# Localisation and truncation multipliers in local MP2 gradients

## Statement

With truncated domains the local MP2 correlation energy depends on rotations among the occupied orbitals. The localisation conditions then carry multipliers, which enter the gradient twice: directly, and as a source in the occupied–virtual Z-vector equation. The attempt worked below omits this source and is wrong.

**Conventions.** The reference is a real closed-shell Hartree–Fock determinant with Fock matrix $f$. Indices $i,j,k$ are occupied, $a,b$ virtual, and $(pq|rs)$ is in Mulliken order. The basis is orthonormal at every value of a parameter $\lambda$, so overlap derivatives are contained in the integral derivatives.

For $p>q$, with virtual orbitals numbered last, a small angle $U_{pq}$ adds $U_{pq}\phi_p$ to $\phi_q$ and $-U_{pq}\phi_q$ to $\phi_p$. The angles $U_{ij}$ form the vector $U_o$, and the $U_{ai}$ form $U_v$. A superscript $\lambda$ marks a derivative at fixed orbital coefficients, and a dot marks a total derivative.

The correlation energy $E(\lambda,U_o,U_v)$ is the minimum of the Hylleraas functional over the amplitudes that the pair domains allow. Each domain is spanned by a fixed list of basis functions projected onto the virtual space, so virtual–virtual rotations leave $E$ unchanged.

The localised orbitals maximise $\Lambda=\sum_m\sum_i(M^m_{ii})^2$. For Boys localisation the $M^m$ are the Cartesian components of position. For Pipek–Mezey localisation $M^m$ projects onto the basis functions of atom $m$. The orbitals obey

$$r_{ij}=\frac14\frac{\partial\Lambda}{\partial U_{ij}}=\sum_m M^m_{ij}\,(M^m_{jj}-M^m_{ii})=0,\qquad f_{ai}=0. \tag{1}$$

Collect these conditions in vectors $r$ and $\mathbf f$, and define

$$X=\frac{\partial E}{\partial U_o},\quad Y=\frac{\partial E}{\partial U_v},\quad B=\frac{\partial r}{\partial U_o},\quad D=\frac{\partial r}{\partial U_v},\quad A=\frac{\partial\mathbf f}{\partial U_v}.$$

The localisation Hessian $B$ is one quarter of the Hessian of $\Lambda$. All functions are taken to be smooth, and $A$ and $B$ nonsingular.

**Result.** The gradient $g=dE/d\lambda$ follows from

$$B^Tz=-X, \tag{2}$$

$$A^TZ=-(Y+D^Tz), \tag{3}$$

$$g=E^\lambda+z^Tr^\lambda+Z^T\mathbf f^\lambda. \tag{4}$$

For complete domains $z=0$. Omitting $D^Tz$ from (3) gives a value $g_0$ with the error

$$g_0-g=-z^TD\,\dot U_v,\qquad \dot U_v=-A^{-1}\mathbf f^\lambda. \tag{5}$$

Truncation of pair natural orbitals (PNOs) adds further multipliers, given in (10), between kept and discarded PNOs.

## A model of a water lone pair

Suppose that reflection in the plane of the three nuclei maps the localised orbitals, up to sign, and their domains onto one another. Let it either exchange the two lone pairs, or keep one and invert the other. In both cases it reverses the angle between them and leaves (2) unchanged. The unique solution $z$ therefore has no component on that angle, and the model follows the rotation between a lone pair and an O–H bond instead.

Four electrons occupy three orthonormal functions: a lone-pair hybrid $\chi_1$ and a bond hybrid $\chi_2$ on oxygen, and $\chi_3$ on hydrogen. The parameter $\lambda$ stretches the bond, and gradients are taken at $\lambda=0$. All the following parameters are assumed, and the numerical results are the model's.

- The one-electron matrix has $h_{11}$ = −10 eV, $h_{22}$ = −6 eV, $h_{12}$ = −3 eV and $h_{33}=h_{13}=0$.
- The bond element is $h_{23}=-\beta e^{-\lambda/d}$, with $\beta$ = 6 eV and $d$ = 0.5 Å.
- The repulsion is on-site: $(pq|rs)=u\sum_\mu C_{\mu p}C_{\mu q}C_{\mu r}C_{\mu s}$, with orbital coefficients $C$ and $u$ = 10 eV.
- The position matrices are diagonal. The three centres lie at (−0.1, 0.3) Å, (0.3, 0) Å and (1.0, 0) Å, and $\lambda$ adds to the first coordinate of the third.
- The Pipek–Mezey projectors are $\mathrm{diag}(1,1,0)$ and $\mathrm{diag}(0,0,1)$ at every $\lambda$.

The orbitals are, in order, the lone pair $l$, the bond $\sigma$ and the virtual orbital $v$. The Fock matrix in the basis is $h+u\,\mathrm{diag}(1-C_{\mu v}^2)$. Solving (1) gives these coefficients:

| Orbital | $\chi_1$ | $\chi_2$ | $\chi_3$ |
|---|---|---|---|
| $l$, Boys | 0.977 | 0.191 | -0.100 |
| $\sigma$, Boys | -0.086 | 0.770 | 0.632 |
| $l$, Pipek–Mezey | 0.951 | 0.309 | 0 |
| $\sigma$, Pipek–Mezey | -0.237 | 0.731 | 0.640 |
| $v$ | -0.198 | 0.609 | -0.768 |

The domain of the pair $\sigma\sigma$ is the projection of $\chi_3$, which is proportional to $v$. The domains of $ll$ and $l\sigma$ are empty. One amplitude $t$ remains:

$$E=2t\,(v\sigma|v\sigma)+2t^2(f_{vv}-f_{\sigma\sigma}),\qquad t=-\frac{(v\sigma|v\sigma)}{2(f_{vv}-f_{\sigma\sigma})}. \tag{6}$$

Since $E$ is stationary in $t$, it may be differentiated at fixed $t$. An angle $U_{vk}$ rotates the orbitals and also changes the density, which adds $2(pq|vk)U_{vk}$ to $f_{pq}$. With $j,k\in\{l,\sigma\}$,

$$\begin{aligned}
X&=-4t\,[(v\sigma|vl)-t f_{\sigma l}],\\
Y_k&=4t\,[\delta_{k\sigma}(vv|v\sigma)-(\sigma\sigma|vk)]+4t^2[(vv|vk)-(\sigma\sigma|vk)],\\
A_{jk}&=\delta_{jk}f_{vv}-f_{jk}+2(vj|vk),\\
B&=\sum_m\left[4(M^m_{\sigma l})^2-(M^m_{ll}-M^m_{\sigma\sigma})^2\right],\\
E^\lambda&=2t^2(h^\lambda_{vv}-h^\lambda_{\sigma\sigma}),\qquad \mathbf f^\lambda_k=h^\lambda_{vk}.
\end{aligned} \tag{7}$$

The derivative $r^\lambda$ follows from (1) by the product rule. For Boys it comes from the moving hydrogen centre, and for the fixed Pipek–Mezey projectors it is zero.

## The wrong attempt

**This attempt contains a faulty step, and its answer is wrong.**

*Step 1.* The localisation conditions fix the occupied rotations, so their multipliers solve $B^Tz=-X$. This gives $z$ = −0.505 eV/Å² for Boys and $z$ = 0.447 eV for Pipek–Mezey.

*Step 2.* The Brillouin conditions fix the occupied–virtual rotations. Localisation mixes occupied orbitals among themselves and leaves the Fock operator unchanged. It is therefore taken to have no part in the Z-vector equation:

$$A^TZ_0=-Y. \tag{W}$$

*Step 3.* Each multiplier is contracted with the derivative of its condition, giving $g_0=E^\lambda+z^Tr^\lambda+Z_0^T\mathbf f^\lambda$.

| Term (eV/Å) | Boys | Pipek–Mezey |
|---|---|---|
| $E^\lambda$ | -1.5274 | -1.6273 |
| $z^Tr^\lambda$ | -0.0230 | 0 |
| $Z_0^T\mathbf f^\lambda$ | 0.2420 | 0.1918 |
| $g_0$ (wrong) | -1.3084 | -1.4355 |

## The symptom

The value $g_0$ is not the slope of the energy. Form the central difference $g_\delta=[E(\delta)-E(-\delta)]/(2\delta)$, repeating the Hartree–Fock solution and the localisation at both points. By Taylor's theorem it differs from the true slope by a term of order $\delta^2$. A tenfold shorter step should therefore reduce the mismatch with a correct gradient about a hundredfold.

| Quantity (eV/Å) | $\delta$ (Å) | Boys | Pipek–Mezey |
|---|---|---|---|
| $g_\delta$ | 0.001 | -1.3264 | -1.3976 |
| $g_0-g_\delta$ | 0.01 | 0.01809 | -0.03783 |
| $g_0-g_\delta$ | 0.001 | 0.01803 | -0.03791 |

The mismatch persists as the step shrinks.

The Pipek–Mezey column shows where to look. Its multiplier is nonzero, yet with $r^\lambda=0$ it drops out of $g_0$. The attempt thus gives the same answer as if the energy did not depend on the occupied rotation.

## The faulty line

The fault is (W). The premise of Step 2 is true: an occupied rotation leaves the Fock operator unchanged and mixes the vanishing $f_{ai}$ among themselves. It proves that $\partial\mathbf f/\partial U_o=0$. Equation (W) needs $D^Tz$ to vanish, where $D=\partial r/\partial U_v$ is the other cross derivative, and that does not follow.

The conditions $r_{ij}$ are built from occupied orbitals, which acquire virtual components when the reference relaxes. The angle $U_{ak}$ changes $M^m_{ij}$ by $(\delta_{ki}M^m_{aj}+\delta_{kj}M^m_{ai})U_{ak}$. Inserting this in (1) gives

$$D_{ij,ak}=\sum_m\Big[(\delta_{ki}M^m_{aj}+\delta_{kj}M^m_{ai})(M^m_{jj}-M^m_{ii})+2M^m_{ij}(\delta_{kj}M^m_{aj}-\delta_{ki}M^m_{ai})\Big]. \tag{8}$$

This contains occupied–virtual elements of the position or population matrices, which neither condition in (1) sets to zero.

## The mended derivation

**Multipliers.** Both conditions in (1) hold at every $\lambda$, so their total derivatives vanish:

$$\begin{pmatrix}B&D\\0&A\end{pmatrix}\begin{pmatrix}\dot U_o\\ \dot U_v\end{pmatrix}=-\begin{pmatrix}r^\lambda\\ \mathbf f^\lambda\end{pmatrix}. \tag{9}$$

Introduce the Lagrangian $L=E+z^Tr+Z^T\mathbf f$ and make it stationary in both sets of angles:

$$\frac{\partial L}{\partial U_o}=X+B^Tz=0,\qquad \frac{\partial L}{\partial U_v}=Y+D^Tz+A^TZ=0.$$

These are (2) and (3). Their matrix is the transpose of that in (9), so the order of solution is reversed. In (9) the occupied–virtual response is found first and drives the occupied rotation. For the multipliers, $z$ is found first and drives $Z$.

Substituting for $X$ and $Y$ in the chain rule gives

$$g=E^\lambda+X^T\dot U_o+Y^T\dot U_v=E^\lambda-z^T(B\dot U_o+D\dot U_v)-Z^TA\dot U_v.$$

By (9) the bracket equals $-r^\lambda$ and $A\dot U_v=-\mathbf f^\lambda$, which proves (4).

**The error.** Subtracting (3) from (W) gives $A^T(Z_0-Z)=D^Tz$. Hence

$$g_0-g=(Z_0-Z)^T\mathbf f^\lambda=z^TDA^{-1}\mathbf f^\lambda=-z^TD\dot U_v,$$

which proves (5). The wrong value is the slope along a path with $B\dot U_o=-r^\lambda$. On that path the orbitals leave the localisation condition at the rate $\dot r=D\dot U_v$.

**Complete domains.** If every pair has the whole virtual space, an occupied rotation maps the allowed amplitudes onto themselves. The Hylleraas functional keeps its value when orbitals and amplitudes are rotated together, so its minimum is unchanged. Then $X=0$, and (2) gives $z=0$. Equations (W) and (3) coincide, so a check with complete domains cannot reveal the fault. In the model, complete domains give -0.8651 eV with Boys orbitals and the same -0.8651 eV with Pipek–Mezey orbitals.

**PNO truncation.** Let the domain of a pair be spanned by a fixed number of eigenvectors of a pair density $\rho$, a given smooth function of $\lambda$ and the orbitals. Let $a$ label kept and $b$ discarded eigenvectors, with eigenvalues $n_a\ne n_b$. Rotations within either set leave the domain and the energy unchanged, and need no multipliers.

An angle $V_{ba}$ adds $V_{ba}\phi_b$ to $\phi_a$ and $-V_{ba}\phi_a$ to $\phi_b$. It changes the left side of the condition $\rho_{ab}=0$ by $(n_b-n_a)V_{ba}$. Add $\sum w_{ab}\rho_{ab}$ to $L$ for each pair, and write $G_{ab}=\partial E/\partial V_{ba}$. Since $r$ and $\mathbf f$ do not depend on $V$, stationarity requires $G_{ab}+w_{ab}(n_b-n_a)=0$, or

$$w_{ab}=\frac{G_{ab}}{n_a-n_b}. \tag{10}$$

The derivatives of $\sum w_{ab}\rho_{ab}$ at fixed $w$ with respect to $U_o$, $U_v$ and $\lambda$ are added to $X$, $Y$ and $E^\lambda$ in (2)–(4). The order of solution is then $w$, $z$, $Z$.

## Size of the error

Equations (2)–(8) give the following values for the model. The unit $[r]$ is Å² for Boys and 1 for Pipek–Mezey.

| Quantity | Boys | Pipek–Mezey |
|---|---|---|
| $E$ (eV) | -0.8324 | -0.8412 |
| $X$ (eV) | −0.253 | 0.150 |
| $B$ ($[r]$) | −0.502 | −0.335 |
| $D_{\sigma l,vl}$ ($[r]$) | 0.227 | 0.403 |
| $D_{\sigma l,v\sigma}$ ($[r]$) | −0.109 | 0 |
| $D\dot U_v$ ($[r]$/Å) | 0.0357 | 0.0849 |
| $g$, mended (eV/Å) | -1.3264 | -1.3976 |
| $g_0-g$ (eV/Å) | 0.01803 | -0.03791 |
| $(g_0-g)/\lvert g\rvert$ (%) | 1.4 | −2.7 |
| $g-g_\delta$ at $\delta$ = 0.01 Å (eV/Å) | 5.5 × 10⁻⁵ | 8.3 × 10⁻⁵ |
| $g-g_\delta$ at $\delta$ = 0.001 Å (eV/Å) | 5.5 × 10⁻⁷ | 8.3 × 10⁻⁷ |

The mismatch of the mended gradient falls about a hundredfold with the tenfold shorter step, and (5) accounts for the mismatch that persisted.

With one occupied angle, (5) reads $g_0-g=(X/B)\,D\dot U_v$. Both criteria have $B<0$ and $D\dot U_v>0$, so the error has the sign of $-X$. The Boys orbitals are reached from the Pipek–Mezey orbitals by $U_{\sigma l}$ = −0.157 rad, and $X$ changes sign over this interval. The two errors therefore have opposite signs, and the Pipek–Mezey error is the larger in magnitude.

The minimum of the truncated-domain energy lies between the Boys and the Pipek–Mezey orbitals, so the two tangents, with slopes $X$ = −0.253 and 0.150 eV, tilt in opposite directions. The curve is (6) as a function of $U_{\sigma l}$, measured from the Pipek–Mezey orbitals, at $\lambda=0$ and with the Hartree–Fock determinant held fixed. With complete domains the energy stays at -0.8651 eV for every angle, so $X$ and the error both vanish.

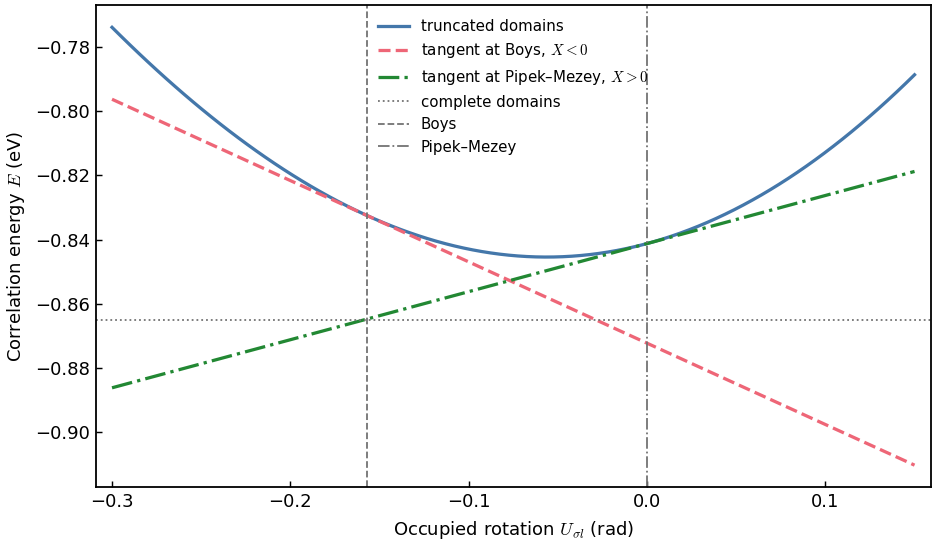

By (2) and (9), the whole contribution of the occupied rotation to the gradient is $X\dot U_o=z\,(r^\lambda+D\dot U_v)$. Equation (W) loses the second term. In the model this is 44 % of the contribution for Boys, and all of it for Pipek–Mezey.